Dear colleague,

The molar refractivity of a gas changes with density because each molecule is polarised by its neighbours as well as by your light beam. I derive below the first coefficient of that change for isotropic point polarisabilities, the Kirkwood–Yvon correction, and show that it is positive because it is the mean square of a fluctuating field. I then let the polarisation clouds of the molecules overlap, which adds a term of the opposite sign, and evaluate both for a model of hydrogen at 300 K.

## Definitions and premises

Let $n$ be the refractive index and $V_m$ the molar volume. The first and second refractivity virial coefficients, $A_R$ and $B_R$, are defined by

$$\frac{n^2-1}{n^2+2}\,V_m=A_R+\frac{B_R}{V_m}+\cdots. \tag{1}$$

I use SI units and express the polarisability as a volume $a$, so that a field $\mathbf E$ induces the dipole $\mathbf p=4\pi\varepsilon_0a\,\mathbf E$. The number density is $\rho=N_A/V_m$, with $N_A$ the Avogadro constant, and $k$ is the Boltzmann constant. My premises are these.

1. **Molecules.** The gas consists of $N$ identical molecules without permanent moments. Each responds as a point dipole to the field at its centre. Its polarisability volume $a$ is isotropic, real and positive at the frequency of the light, and independent of where the other molecules are.
2. **Positions.** The positions follow classical equilibrium statistics at temperature $T$ and stay fixed during an optical period. The molecules interact through a central pair potential $u(r)$ that is bounded below and decays faster than $r^{-3}$. It is infinite inside a core distance $r_c$, with $r_c^3>2a$.
3. **Field.** I keep the response linear in the applied field. The energy of induced dipoles is quadratic in that field, so at this order the positions have their field-free distribution.
4. **Sample.** The gas is non-magnetic and has a local relative permittivity $n^2$ that does not depend on the shape of the sample. I may therefore choose a sphere. Its radius $R_0$ is large compared with the molecular lengths and small compared with the wavelength, and I treat the fields within it by electrostatics.
5. **Density.** The equations for the induced dipoles have a unique solution in the configurations that occur. Averages can be expanded in powers of $\rho$, term by term, in the limit of a large sample.

## From the refractive index to molecular dipoles

Place the sphere, of volume $V=4\pi R_0^3/3$, in a uniform applied field $\mathbf E_0$. By the electrostatics of a dielectric sphere, the macroscopic field inside is $3\mathbf E_0/(n^2+2)$. Multiplying by $\varepsilon_0(n^2-1)V$ gives the mean dipole moment of the sample,

$$\langle\mathbf M\rangle=4\pi\varepsilon_0R_0^3\,\frac{n^2-1}{n^2+2}\,\mathbf E_0. \tag{2}$$

Now calculate the same moment from the molecules. A dipole $\mathbf p_j$ produces at molecule $i$ the field $\mathsf D_{ij}\mathbf p_j/4\pi\varepsilon_0$, where

$$\mathsf D_{ij}=\nabla\nabla\frac1r=\frac{3\hat{\mathbf r}\hat{\mathbf r}-\mathsf 1}{r^3}. \tag{3}$$

Here $r$ is the distance between the two molecules, $\hat{\mathbf r}$ is the unit vector joining them and $\mathsf 1$ is the unit tensor. The tensor is symmetric, and $\mathsf D_{ij}=\mathsf D_{ji}$. Its eigenvalue is $d_\parallel=2/r^3$ along the pair axis and $d_\perp=-1/r^3$ in each of the two transverse directions. Hence $\operatorname{tr}\mathsf D=0$ and $\operatorname{tr}\mathsf D^2=6/r^6$.

Each molecule responds to the applied field plus the fields of all the others:

$$\mathbf p_i=4\pi\varepsilon_0a\,\mathbf E_0+a\sum_{j\ne i}\mathsf D_{ij}\,\mathbf p_j. \tag{4}$$

These equations are linear, so the total moment has the form $\mathbf M=\sum_i\mathbf p_i=4\pi\varepsilon_0\mathsf X\,\mathbf E_0$, with a tensor $\mathsf X$ that depends on the positions. The distribution of positions is unchanged by rotations about the centre of the sphere. The average of $\mathsf X$ is therefore the unit tensor times the average of the scalar $a_N=\tfrac13\operatorname{tr}\mathsf X$. Comparison with (2) gives

$$\frac{n^2-1}{n^2+2}=\frac{4\pi}{3V}\,\langle a_N\rangle. \tag{5}$$

The quantity on the left of (1) is thus $4\pi/3$ times the mean polarisability volume, per mole, of a spherical sample.

## Expansion in pairs

Let $a_2(r)$ be the value of $a_N$ for two molecules alone at distance $r$, and define the pair increment $\Delta a(r)=a_2(r)-2a$. Define the increment of a triplet as what remains of $a_3$ after subtracting the three single-molecule terms and the three pair increments, and continue in the same way for larger groups. By construction,

$$a_N=Na+\sum_{i<j}\Delta a(r_{ij})+\text{triplet and higher increments}. \tag{6}$$

The average of an increment of $m$ molecules is an integral over the $m$-particle density, which begins at order $\rho^m$. By premise 5, the triplet and higher increments therefore enter (5) from order $\rho^3$ onward and do not contribute to $B_R$.

To lowest order, the density of ordered pairs is $\rho^2e^{-u(r)/kT}$. For a given separation vector, both molecules lie in the sample if the first lies in the region common to two spheres of radius $R_0$ displaced by $r$. The volume of that region is $Vw(r)$, where

$$w(r)=1-\frac{3r}{4R_0}+\frac{r^3}{16R_0^3}\qquad(r\le2R_0).$$

With a factor $\tfrac12$ to count each pair once,

$$\frac{\langle a_N\rangle}{V}=\rho a+\frac{\rho^2}{2}\int_0^{2R_0}\Delta a(r)\,e^{-u/kT}\,w(r)\,4\pi r^2\,dr+O(\rho^3).$$

The weight $w$ lies between 0 and 1 and tends to 1 at fixed $r$ as the sphere grows. Provided that $r^2\Delta a$ is absolutely integrable outside the core, which I verify in the next section, the dominated convergence theorem lets me put $w=1$ and extend the integral to infinity. Inserting the result in (5), setting $\rho=N_A/V_m$ and comparing with (1), I obtain

$$A_R=\frac{4\pi}{3}N_Aa,\qquad B_R=\frac{8\pi^2}{3}N_A^2\int_{r_c}^\infty\Delta a(r)\,e^{-u(r)/kT}\,r^2\,dr. \tag{7}$$

## The polarisability of a pair

For two molecules, add the two equations (4). The sum $\mathbf M=\mathbf p_1+\mathbf p_2$ obeys

$$(\mathsf 1-a\mathsf D)\,\mathbf M=4\pi\varepsilon_0\,2a\,\mathbf E_0.$$

The eigenvalues of $\mathsf X$ are therefore $2a/(1-ad_\parallel)$ along the axis and $2a/(1-ad_\perp)$ across it. One third of the trace, less $2a$, is

$$\Delta a=\frac{2a}{3}\left[\frac{1}{1-ad_\parallel}+\frac{2}{1-ad_\perp}-3\right].$$

Applying the identity $1/(1-v)=1+v+v^2/(1-v)$ to each fraction separates this into two parts:

$$\Delta a=\frac{2a^2}{3}\,(d_\parallel+2d_\perp)+\frac{2a^3}{3}\left[\frac{d_\parallel^2}{1-ad_\parallel}+\frac{2d_\perp^2}{1-ad_\perp}\right]. \tag{8}$$

For point dipoles the first part vanishes, because $d_\parallel+2d_\perp$ is the trace of $\mathsf D$. At this order the gain of a pair lying along the field is balanced by the loss in the two transverse orientations. With $y=a/r^3$, the bracket in the second part is

$$\frac1{r^6}\left[\frac{4}{1-2y}+\frac{2}{1+y}\right]=\frac{6}{r^6(1-2y)(1+y)}.$$

The dipole-induced-dipole (DID) increment is thus

$$\Delta a=\frac{4a^3}{(r^3-2a)(r^3+a)}=\frac{4a^3}{r^6}\left[1+y+O(y^2)\right]. \tag{9}$$

The condition $r_c^3>2a$ keeps the pole inside the core, so $\Delta a$ is finite and positive at every accessible distance. At large distance $r^2\Delta a$ falls as $r^{-4}$, which supplies the integrability needed for (7).

## The Kirkwood–Yvon result

Insert the leading term of (9) in (7). To lowest order in $a/r_c^3$, the coefficient is

$$\boxed{B_R^{\mathrm{KY}}=\frac{32\pi^2}{3}\,N_A^2a^3\int_{r_c}^\infty r^{-4}\,e^{-u(r)/kT}\,dr>0.} \tag{10}$$

The inequality holds at any temperature because the integrand is positive. You can also bound the effect of truncating (9). The product $(1-2y)(1+y)=1-y-2y^2$ decreases from 1 as $y$ grows, and $y$ cannot exceed $y_c=a/r_c^3$. The coefficient $B_R^{\mathrm{DID}}$ obtained from the whole of (9) therefore satisfies

$$B_R^{\mathrm{KY}}<B_R^{\mathrm{DID}}<\frac{B_R^{\mathrm{KY}}}{1-y_c-2y_c^2}. \tag{11}$$

For hard spheres of diameter $\sigma$, the core distance is $\sigma$ and the Boltzmann factor is 1 beyond it. The integral in (10) is then $1/3\sigma^3$. Introduce the molar covolume $b_0=2\pi N_A\sigma^3/3$ and use $A_R^3=64\pi^3N_A^3a^3/27$ to find

$$B_R^{\mathrm{HS}}=\frac{32\pi^2N_A^2a^3}{9\sigma^3}=\frac{A_R^3}{b_0}, \tag{12}$$

which is independent of temperature. For hard spheres the whole of (9) can be integrated as well, by taking $r^3$ as the variable and using partial fractions. With $y_c=a/\sigma^3$,

$$B_R^{\mathrm{DID}}=\frac{A_R^3}{b_0}\,\frac{1}{3y_c}\ln\frac{1+y_c}{1-2y_c}=\frac{A_R^3}{b_0}\left(1+\frac{y_c}{2}+y_c^2+\cdots\right). \tag{13}$$

## Why this is a fluctuation term

Return to $N$ molecules and iterate (4) twice, starting from the unperturbed dipoles $4\pi\varepsilon_0a\mathbf E_0$. Write $\mathsf W_j=\sum_{i\ne j}\mathsf D_{ij}$. Summing over the molecules gives

$$\mathsf X=Na\,\mathsf 1+a^2\sum_j\mathsf W_j+a^3\sum_j\mathsf W_j^2+O(a^4).$$

The second term has zero trace. To interpret the third, note that the unperturbed dipoles of the other molecules produce at molecule $j$ the field $\delta\mathbf E_j=a\mathsf W_j\mathbf E_0$. Since $\mathsf W_j$ is symmetric, the average of $|\delta\mathbf E_j|^2$ over the directions of $\mathbf E_0$, which I mark with a bar, is $\tfrac13a^2E_0^2\operatorname{tr}\mathsf W_j^2$. Consequently

$$a_N=a\sum_j\left(1+\frac{\overline{|\delta\mathbf E_j|^2}}{E_0^2}\right)+O(a^4). \tag{14}$$

For a molecule far from the wall, the mean of $\delta\mathbf E_j$ over the positions of its neighbours is zero. To see this, split their low-density distribution $\rho e^{-u/kT}$ into a uniform density outside the core and a remainder that decays with distance. The uniform part is a sphere of uniform polarisation $\mathbf P$ with a spherical hole, and its field in the hole is $-\mathbf P/3\varepsilon_0+\mathbf P/3\varepsilon_0=0$. The remainder is spherically symmetric about the molecule and contributes nothing, because (3) averages to zero over directions.

Replacing each local field by its mean would thus give $a_N=Na$ and $B_R=0$, the Lorentz–Lorenz law. The correction in (14) is the variance of the local field. At low density the neighbours contribute to it one at a time, each adding $\tfrac13a^3\operatorname{tr}\mathsf D^2=2a^3/r^6$ to the term of molecule $j$. A pair appears twice in the sum over $j$, which reproduces the increment $4a^3/r^6$.

## Letting the clouds overlap

By (10) and (11), no choice of potential makes $B_R$ negative under premises 1 to 5. To obtain a negative contribution I now change premise 1. Let each dipole be spread over the normalised profile

$$f(r)=\frac{e^{-r/s}}{8\pi s^3},$$

where $s$ is a decay length, and let the molecule respond to the field averaged over that same profile. Its own field is included in $a$, and the other premises stand.

Equation (4) keeps its form, with $\mathsf D=\nabla\nabla\phi$, where $\phi$ is $1/r$ convolved with the profiles of both molecules. Poisson's equation gives $\nabla^2\phi=-4\pi S$, where $S(r)$ is the overlap integral of two profiles whose centres are a distance $r$ apart.

To calculate $S$, let $r_1$ and $r_2$ be the distances of a point from the two centres, and use the spheroidal coordinates $\xi=(r_1+r_2)/r$ and $\eta=(r_1-r_2)/r$. The volume element is $2\pi(r/2)^3(\xi^2-\eta^2)\,d\xi\,d\eta$. With $x=r/s$, and after integrating $\eta$ from $-1$ to $1$,

$$S(r)=\frac{2\pi(r/2)^3}{(8\pi s^3)^2}\int_1^\infty\left(2\xi^2-\frac23\right)e^{-x\xi}\,d\xi=\frac{e^{-x}}{64\pi s^3}\left(1+x+\frac{x^2}{3}\right). \tag{15}$$

By Gauss's law, $d\phi/dr=-Q/r^2$, where

$$Q(r)=4\pi\int_0^rS(r')\,r'^2\,dr'=1-e^{-x}\left(1+x+\frac{x^2}{2}+\frac{7x^3}{48}+\frac{x^4}{48}\right)$$

rises from 0 to 1. The eigenvalues of $\nabla\nabla\phi$ are

$$d_\parallel=\frac{d^2\phi}{dr^2}=\frac{2Q}{r^3}-4\pi S,\qquad d_\perp=\frac1r\frac{d\phi}{dr}=-\frac{Q}{r^3}. \tag{16}$$

They approach the point-dipole values exponentially at large distance, so (7) still converges. Their trace, however, is now $-4\pi S$, and the first part of (8) becomes $-8\pi a^2S/3$. Inserting it in (7) and using $A_R^2=16\pi^2N_A^2a^2/9$ gives

$$B_R=B_R^{\mathrm{ov}}+B_R^{\mathrm{ind}},\qquad B_R^{\mathrm{ov}}=-A_R^2J,\qquad J=4\pi\int_{r_c}^\infty S(r)\,e^{-u/kT}\,r^2\,dr. \tag{17}$$

The induction term $B_R^{\mathrm{ind}}$ is the integral (7) of the second part of (8), with the eigenvalues (16). It is positive, because $d_\parallel<2/r^3$ and $d_\perp<0$ keep both denominators positive outside the core. The overlap term is negative, because $S$ is positive.

The overlap term is of order $a^2$, whereas (10) is of order $a^3$. For hard spheres $J=1-Q(\sigma)$, so the overlap term cancels (12) as soon as the fraction of $S$ lying beyond contact equals $A_R/b_0=2a/\sigma^3$.

## A model of hydrogen at 300 K

I represent the process gas H₂ by isotropic molecules with an assumed polarisability volume $a$ = 0.8 Å³. Outside an assumed core distance $r_c$ = 2.0 Å they interact through the Lennard-Jones potential

$$u(r)=4\epsilon\left[\left(\frac{\sigma}{r}\right)^{12}-\left(\frac{\sigma}{r}\right)^{6}\right],$$

with assumed values $\sigma$ = 3.0 Å and $\epsilon/k$ = 35 K. For the clouds I assume $s$ = 0.30 Å. All the results below belong to this model and are not measured properties of hydrogen.

The core condition is met, since $2a/r_c^3$ = 0.200. Equation (7) gives $A_R$ = 2.02 cm³/mol, and hard spheres of diameter $\sigma$ have $b_0$ = 34.1 cm³/mol. Numerical integration at 300 K gives the value 0.477 for $\sigma^3$ times the integral in (10), and $J$ = 0.0380. The coefficients follow.

| Quantity | Equations | Value in cm⁶/mol² |
|---|---|---|
| Hard spheres, $B_R^{\mathrm{HS}}$ | (12) | 0.241 |
| Lennard-Jones, point dipoles, $B_R^{\mathrm{KY}}$ | (10) | 0.346 |
| Lennard-Jones, point dipoles to all orders, $B_R^{\mathrm{DID}}$ | (7), (9) | 0.353 |
| Clouds, induction term $B_R^{\mathrm{ind}}$ | (7), (8), (16) | 0.327 |
| Clouds, overlap term $B_R^{\mathrm{ov}}$ | (17) | −0.155 |
| Clouds, total $B_R$ | (17) | 0.172 |

The Lennard-Jones value exceeds the hard-sphere value because its Boltzmann factor is non-zero between $r_c$ and $\sigma$ and greater than 1 beyond $\sigma$. The higher orders of (9) raise it by a further 2.3 percent. Spreading the dipoles then removes about half of the DID value, 51 percent, mostly through the overlap term and partly through a weaker induction term.

In your measurement, at a molar volume of 1000 cm³/mol, the second term of (1) would be a fraction 1.8 × 10⁻⁴ of the first for point dipoles and 8.5 × 10⁻⁵ for the clouds. The remainder depends strongly on the cloud size: with an assumed $s$ = 0.35 Å and the other parameters unchanged, the total becomes −0.043 cm⁶/mol². In this model, then, $A_R$ and the pair potential fix the positive Kirkwood–Yvon value, while the extent of the clouds decides how much of it survives and even the sign of $B_R$.

Which pair distances decide that sign? The figure shows the integrand of (7) with its prefactor, so that the signed area under each curve is $B_R$, for the same Lennard-Jones potential at 300 K and $a$ = 0.8 Å³. Distant pairs contribute alike in all three cases, but overlap turns the contribution of close pairs negative: this region is small for $s$ = 0.30 Å, whereas for $s$ = 0.35 Å it reaches beyond $\sigma$ and outweighs the positive tail.

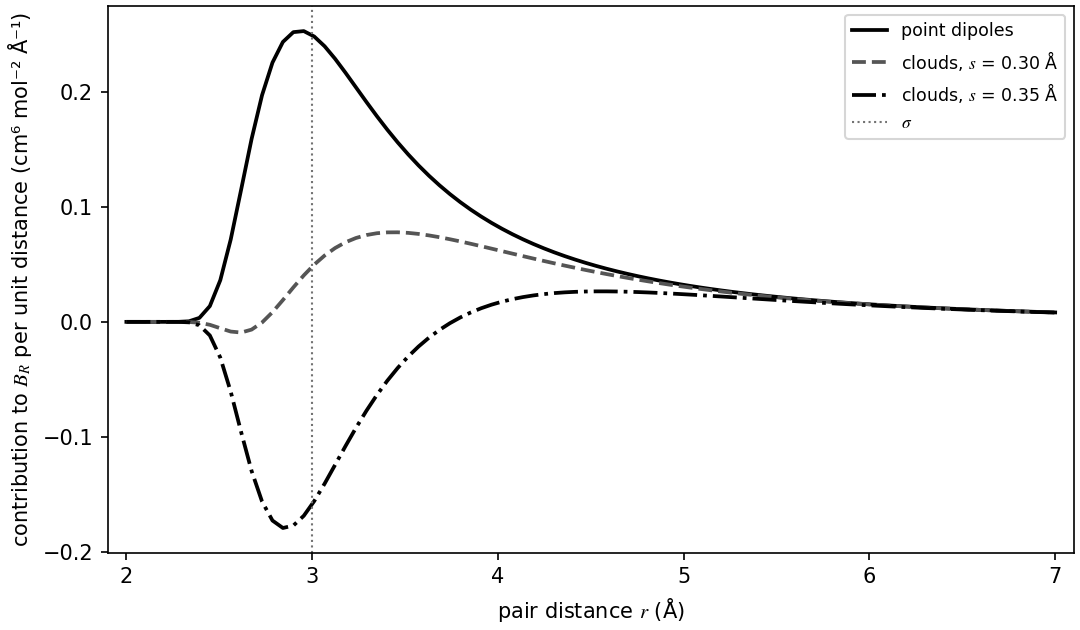

